## Problem 1. A solid that stiffens while it strains

**Lecturer:** Let a polymer cure at constant temperature, with a conversion $\alpha$ that is the same at all points and rises from 0 to 1. Strains are small, and tension and elongation count as positive. An unloaded piece shrinks by the linear strain $e_s\alpha$ in each direction, so $e_s>0$ is the linear shrinkage over the whole cure. The strain that loads the material, the mechanical strain, is the total strain $\varepsilon_{ij}$ minus this free strain:

$$m_{ij}=\varepsilon_{ij}+e_s\alpha\,\delta_{ij}. \tag{1}$$

Two more premises fix the mechanics: each increment of stiffness is free of stress at the moment it forms, and no stress relaxes afterwards. Take one stress component $s$, its mechanical strain $m$ with $m(0)=0$, and a continuous, non-decreasing modulus $C(\alpha)$. Find how $s$ changes with conversion.

**Student:** Hooke's law gives $s=Cm$ at once. What is left to find?

**Lecturer (solution):** Differentiate your law: $ds=C\,dm+m\,dC$. The second term raises the stress when the material stiffens at fixed $m$. The new stiffness would then be born loaded, against our premise.

Treat each increment as a spring of its own, in parallel with the others. The spring added between conversions $a$ and $a+da$ has modulus $C'(a)\,da$, where the prime denotes the derivative. It feels the strain accumulated since its birth, $m(\alpha)-m(a)$. Adding all springs to the initial stiffness gives

$$s(\alpha)=C(0)\,m(\alpha)+\int_0^\alpha C'(a)\,[m(\alpha)-m(a)]\,da .$$

Now differentiate with respect to $\alpha$. The term from the upper limit vanishes, because the bracket is zero at $a=\alpha$. What remains is $m'(\alpha)$ times $C(0)+\int_0^\alpha C'(a)\,da$, and that sum is $C(\alpha)$. Hence

$$ds=C(\alpha)\,dm. \tag{2}$$

**Student:** So you have given up Hooke's law.

**Lecturer:** Each spring obeys it, measured from its own unstressed length. For constant $C$, equation (2) integrates to your $s=Cm$. For growing $C$, each strain increment is weighted by the modulus present when that increment occurs.

## Problem 2. The fully constrained film

**Lecturer:** The polymer is now a laterally unbounded, isotropic film with bulk modulus $K(\alpha)>0$ and shear modulus $G(\alpha)$. It is bonded to a rigid substrate in the $xy$ plane, and its top face is free of traction. Define the gel point $\alpha_g$ as the conversion up to which $G=0$. Find the increment of the in-plane stress $\sigma=\sigma_{xx}=\sigma_{yy}$.

**Student:** The liquid already has a bulk modulus, and it shrinks from the start. I expect stress before gelation as well.

**Lecturer (solution):** Keep $K$ in the calculation and we can decide that. Apply equation (2) separately to the change of volume and the change of shape, with a sum over the repeated index $k$:

$$d\sigma_{ij}=K\,dm_{kk}\,\delta_{ij}+2G\left(dm_{ij}-\tfrac13\,dm_{kk}\,\delta_{ij}\right).$$

Write $dm_\parallel$ for the two equal in-plane increments and $dm_z$ for the normal one. The free top face and equilibrium across the thickness require $\sigma_{zz}=0$ throughout the film, so

$$K\,(2\,dm_\parallel+dm_z)+\tfrac43G\,(dm_z-dm_\parallel)=0,$$

which gives

$$dm_z=-\frac{6K-4G}{3K+4G}\,dm_\parallel .$$

Subtracting the $zz$ equation from the $xx$ equation leaves $d\sigma=2G\,(dm_\parallel-dm_z)$. Inserting $dm_z$ yields

$$d\sigma=M\,dm_\parallel,\qquad M=\frac{18KG}{3K+4G}. \tag{3}$$

We call $M(\alpha)$ the instantaneous biaxial modulus. The rigid substrate holds the total in-plane strain at zero, so equation (1) gives $dm_\parallel=e_s\,d\alpha$, and

$$d\sigma=M(\alpha)\,e_s\,d\alpha. \tag{4}$$

Before gelation $G=0$, so $M=0$ and no stress builds up, whatever the value of $K$. After gelation $M>0$, and the stress that builds up is tensile.

**Student:** Then where does the early shrinkage go? The volume has to decrease.

**Lecturer:** It goes into the thickness. Equation (1) gives

$$d\varepsilon_{zz}=dm_z-e_s\,d\alpha=-\frac{9K}{3K+4G}\,e_s\,d\alpha .$$

At $G=0$ this is $-3e_s\,d\alpha$, the whole free change of volume. The liquid becomes thinner, and that change of shape costs it no stress.

## Problem 3. The stress at the end of cure

**Lecturer:** Measure the progress beyond gelation by $x$, which from here on denotes a reduced conversion, and assume a power law for the modulus:

$$x=\frac{\alpha-\alpha_g}{1-\alpha_g},\qquad M=M_1x^n\quad(\alpha_g\le\alpha\le1).$$

Here $M_1$ is the biaxial modulus at full conversion and $n>0$. Find the stress during cure, its final value $\sigma_f$, and the conversion at which half of $\sigma_f$ is reached.

**Student:** The shrinkage after gelation is $e_s(1-\alpha_g)$ and the cured film has modulus $M_1$. My answer is their product.

**Lecturer (solution):** That product weights all of this shrinkage with the final modulus, whereas equation (4) weights each part with the modulus of its moment. Start from $\sigma=0$ at the gel point and substitute $d\alpha=(1-\alpha_g)\,dx$:

$$\sigma(\alpha)=M_1e_s(1-\alpha_g)\int_0^x u^n\,du=\frac{M_1e_s(1-\alpha_g)}{n+1}\,x^{n+1}. \tag{5}$$

At full conversion $x=1$, so

$$\boxed{\sigma_f=\frac{M_1\,e_s\,(1-\alpha_g)}{n+1}} \tag{6}$$

This holds for uniform, isothermal cure at small strain, with shrinkage proportional to conversion, the power-law modulus, stiffness born free of stress, no relaxation, full in-plane constraint and a free top face.

Equation (5) reads $\sigma=\sigma_f\,x^{n+1}$. Setting $x^{n+1}=1/2$ gives the conversion at half stress:

$$\alpha_{1/2}=\alpha_g+(1-\alpha_g)\,2^{-1/(n+1)}. \tag{7}$$

**Student:** The finished film still has the full modulus $M_1$. If its stress is lower than my product, what strain is that modulus acting on?

**Lecturer:** Integrate equation (4) by parts. The product $(1-\alpha)M$ vanishes at both ends of the range, so

$$\sigma_f=e_s\int_{\alpha_g}^1(1-\alpha)\,M'(\alpha)\,d\alpha=M_1e_s\,(1-\bar\alpha),$$

where

$$\bar\alpha=\frac1{M_1}\int_{\alpha_g}^1\alpha\,M'(\alpha)\,d\alpha=\alpha_g+(1-\alpha_g)\,\frac{n}{n+1}.$$

The number $\bar\alpha$ is the mean conversion at which the biaxial stiffness is born. The modulus $M_1$ acts on $e_s(1-\bar\alpha)$, the shrinkage still to come after that mean birth. Your product is the limit $n\to0$, in which all the stiffness appears at the gel point. For $n>0$ it exceeds $\sigma_f$ by the factor $n+1$.

## Problem 4. Letting the film relax

**Student:** Time appears nowhere in equation (6). A slow cure and a fast cure would end with the same stress, and I distrust that.

**Lecturer:** It follows from the premise of no relaxation, because equation (4) contains the conversion and not its rate. So replace that premise. Each stress increment is still created according to equation (4), but a fraction $\phi$ of it, with $0\le\phi\le1$, survives to the end of cure. Show that the final stress $\sigma_r$ cannot exceed $\sigma_f$.

Then evaluate it for a model in which the conversion rises at a constant rate from gelation at $t=0$ to completion at $t=t_c$. For an increment created at time $t$, take

$$\phi=1-w+w\,e^{-(t_c-t)/\tau},$$

where $w$, between 0 and 1, is the relaxing fraction and $\tau$ is a constant relaxation time.

**Student (solution):** Adding the surviving increments gives

$$\sigma_r=e_s\int_{\alpha_g}^1\phi\,M\,d\alpha .$$

Since $M\ge0$ and $0\le\phi\le1$, the integrand lies between zero and that of the non-relaxing film. Therefore $0\le\sigma_r\le\sigma_f$.

At constant rate $x=t/t_c$. With $\lambda=t_c/\tau$, division by equation (6) gives

$$\frac{\sigma_r}{\sigma_f}=1-w+w\,(n+1)\int_0^1x^n\,e^{-\lambda(1-x)}\,dx .$$

For $n=2$, two integrations by parts lead to

$$\frac{\sigma_r}{\sigma_f}=1-w+3w\left[\frac1\lambda-\frac2{\lambda^2}+\frac{2\,(1-e^{-\lambda})}{\lambda^3}\right]. \tag{8}$$

The integrand decreases as $\lambda$ grows, so for $w>0$ a slower cure does end with less stress.

**Lecturer:** In this model it does. The ratio tends to 1 as $\lambda\to0$ and to $1-w$ as $\lambda\to\infty$. Equation (6) is therefore both the fast-cure limit and an upper bound for the relaxing film.

## Problem 5. Letting the substrate yield

**Student:** My next objection is to the rigid substrate. A glass plate bends under the film, and then the film is no longer fully constrained.

**Lecturer:** Return to the non-relaxing film and calculate that effect. The plate is free, isotropic and elastic, with thickness $h_p$ and biaxial modulus $M_p$, and it obeys linear plate theory. Treat the film, of thickness $h_f\ll h_p$, as a membrane that applies the force $\sigma h_f$ per unit width at the top face of the plate. Take this uniform state to hold across the whole plate, and omit gravity. Find the curvature, and bound the stress that the film loses.

**Lecturer (solution):** Measure $z$ upward from the mid-plane of the plate and write its in-plane strain as $\varepsilon_0-\kappa z$. Positive curvature $\kappa$ then means that the coated side is concave. The total force and the total moment about the mid-plane both vanish:

$$M_ph_p\,\varepsilon_0+\sigma h_f=0,\qquad -\frac{M_ph_p^3}{12}\,\kappa+\sigma h_f\,\frac{h_p}{2}=0 .$$

The second equation gives Stoney's formula for $\kappa$. The rim of a disc of radius $r$ then stands above its centre by the bow $\delta$:

$$\kappa=\frac{6\,\sigma h_f}{M_ph_p^2},\qquad \delta=\frac{\kappa r^2}{2}. \tag{9}$$

The strain at the top face of the plate is

$$\varepsilon_0-\frac{\kappa h_p}{2}=-\frac{4\,\sigma h_f}{M_ph_p}.$$

The bonded film shares this strain, so equations (1) and (3) give

$$d\sigma=M\left(e_s\,d\alpha-\frac{4h_f}{M_ph_p}\,d\sigma\right).$$

Solve for $d\sigma$ and integrate. The final stress $\sigma_c$ on the compliant plate obeys

$$\frac{\sigma_c}{\sigma_f}=(n+1)\int_0^1\frac{x^n\,dx}{1+b\,x^n},\qquad b=\frac{4M_1h_f}{M_ph_p}. \tag{10}$$

The denominator lies between 1 and $1+b$, so

$$\frac{\sigma_f}{1+b}\le\sigma_c\le\sigma_f .$$

**Student:** So the plate does relieve the film, but by no more than the fraction $b/(1+b)$. Full constraint is the limit $b\to0$, which compares the products of modulus and thickness of the two layers.

## Problem 6. An early-gelling acrylate adhesive on glass

**Lecturer:** Take a model of an acrylate adhesive layer, cured with its top face free on a glass carrier wafer. Its material parameters are assumed, so the results belong to the model. For the adhesive assume $M_1$ = 4 GPa, $e_s$ = 0.02, $n$ = 2 and an early gel point $\alpha_g$ = 0.1. For the glass assume $M_p$ = 90 GPa. The layer is 10 µm thick, and the wafer has a thickness of 700 µm and a radius of 50 mm.

Find the final stress and the bow. Compare them with those of a layer that gels at an assumed conversion of 0.6 and is otherwise the same. Then decide how the early-gelling layer can meet a bow limit of 30 µm.

**Student (solution):** Equations (6), (7) and (9) give these values:

| Quantity | Early gelation | Late gelation |
|---|---|---|
| Gel point $\alpha_g$ | 0.1 | 0.6 |
| Final stress $\sigma_f$ (MPa) | 24 | 10.7 |
| Conversion at half stress $\alpha_{1/2}$ | 0.814 | 0.917 |
| Curvature $\kappa$ (1/m) | 0.0327 | 0.0145 |
| Bow $\delta$ (µm) | 40.8 | 18.1 |

The late-gelling layer meets the limit, and the early-gelling layer exceeds it. My product from Problem 3 would have given 72 MPa for the early layer, in place of 24 MPa.

But early gelation multiplies the stress by 2.25, and that looks too large. The early layer gains its extra interval of conversion while it is still soft.

**Lecturer:** Split the excess of 13.3 MPa into two parts. By equation (5), the early layer carries 4.12 MPa when the other layer reaches its gel point. The remaining 9.22 MPa, the larger part, arises while both layers are solid. The reason is that

$$\frac{\partial x}{\partial\alpha_g}=-\frac{1-\alpha}{(1-\alpha_g)^2}$$

is negative for $\alpha<1$. At fixed $M_1$ and $n$, the layer that gels earlier is stiffer at every conversion between its gel point and completion. It therefore gains more stress from each later increment of shrinkage too.

Compare early gelation, $\alpha_g$ = 0.1, with late gelation, $\alpha_g$ = 0.6, in the plot of equation (5) against conversion, where both layers have $M_1$ = 4 GPa, $e_s$ = 0.02 and $n$ = 2. The gap between the curves is only 4.12 MPa at the late gel point and widens to 13.3 MPa at full cure. Only the early-gelling layer crosses the horizontal line at 17.6 MPa, the stress at which a layer 10 µm thick bows this wafer by the allowed 30 µm.

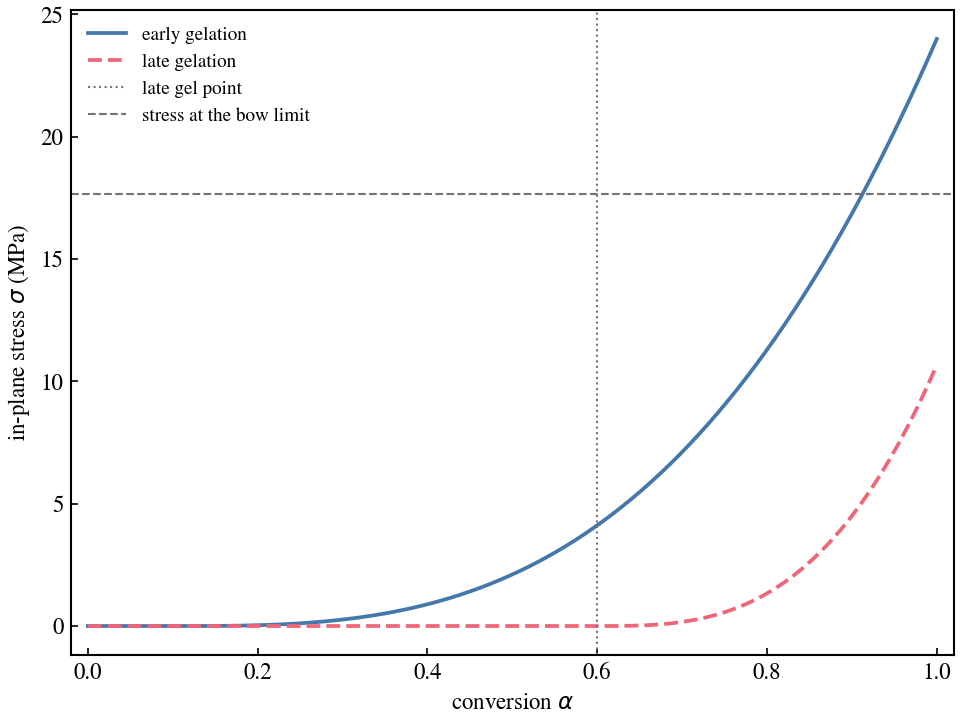

**Student:** The yielding of the glass, or relaxation, might still bring it within the limit.

**Lecturer:** Test them one at a time. For the glass, $b$ = 0.00254, and equation (10) lowers the stress by 0.15 percent, which leaves the bow above the limit. For relaxation, assume $w$ = 0.5 and $\tau$ = 10 s, and let the cure from gelation to completion take 20 s. Equation (8) gives $\sigma_r/\sigma_f$ = 0.824. The stress at the end of cure is then 19.8 MPa and the bow is 33.6 µm, again above the limit.

**Student:** Then I would halt the cure. By equations (5) and (9), the bow of the non-relaxing layer grows as $x^{n+1}$. With the full-cure bow $\delta$ and the limit $\delta_{\max}$, I must stop at

$$x=\left(\frac{\delta_{\max}}{\delta}\right)^{1/(n+1)},$$

which is a conversion of 0.912.

**Lecturer:** That meets the limit as long as the conversion stays there, and it leaves a modulus of 3.26 GPa in place of 4 GPa. To keep the full modulus, reduce the thickness instead. Equation (6) does not contain $h_f$, while the bow in equation (9) is proportional to it. The fully cured, early-gelling model layer thus carries a tensile stress of 24 MPa and meets the bow limit for thicknesses up to $h_f\,\delta_{\max}/\delta$ = 7.35 µm.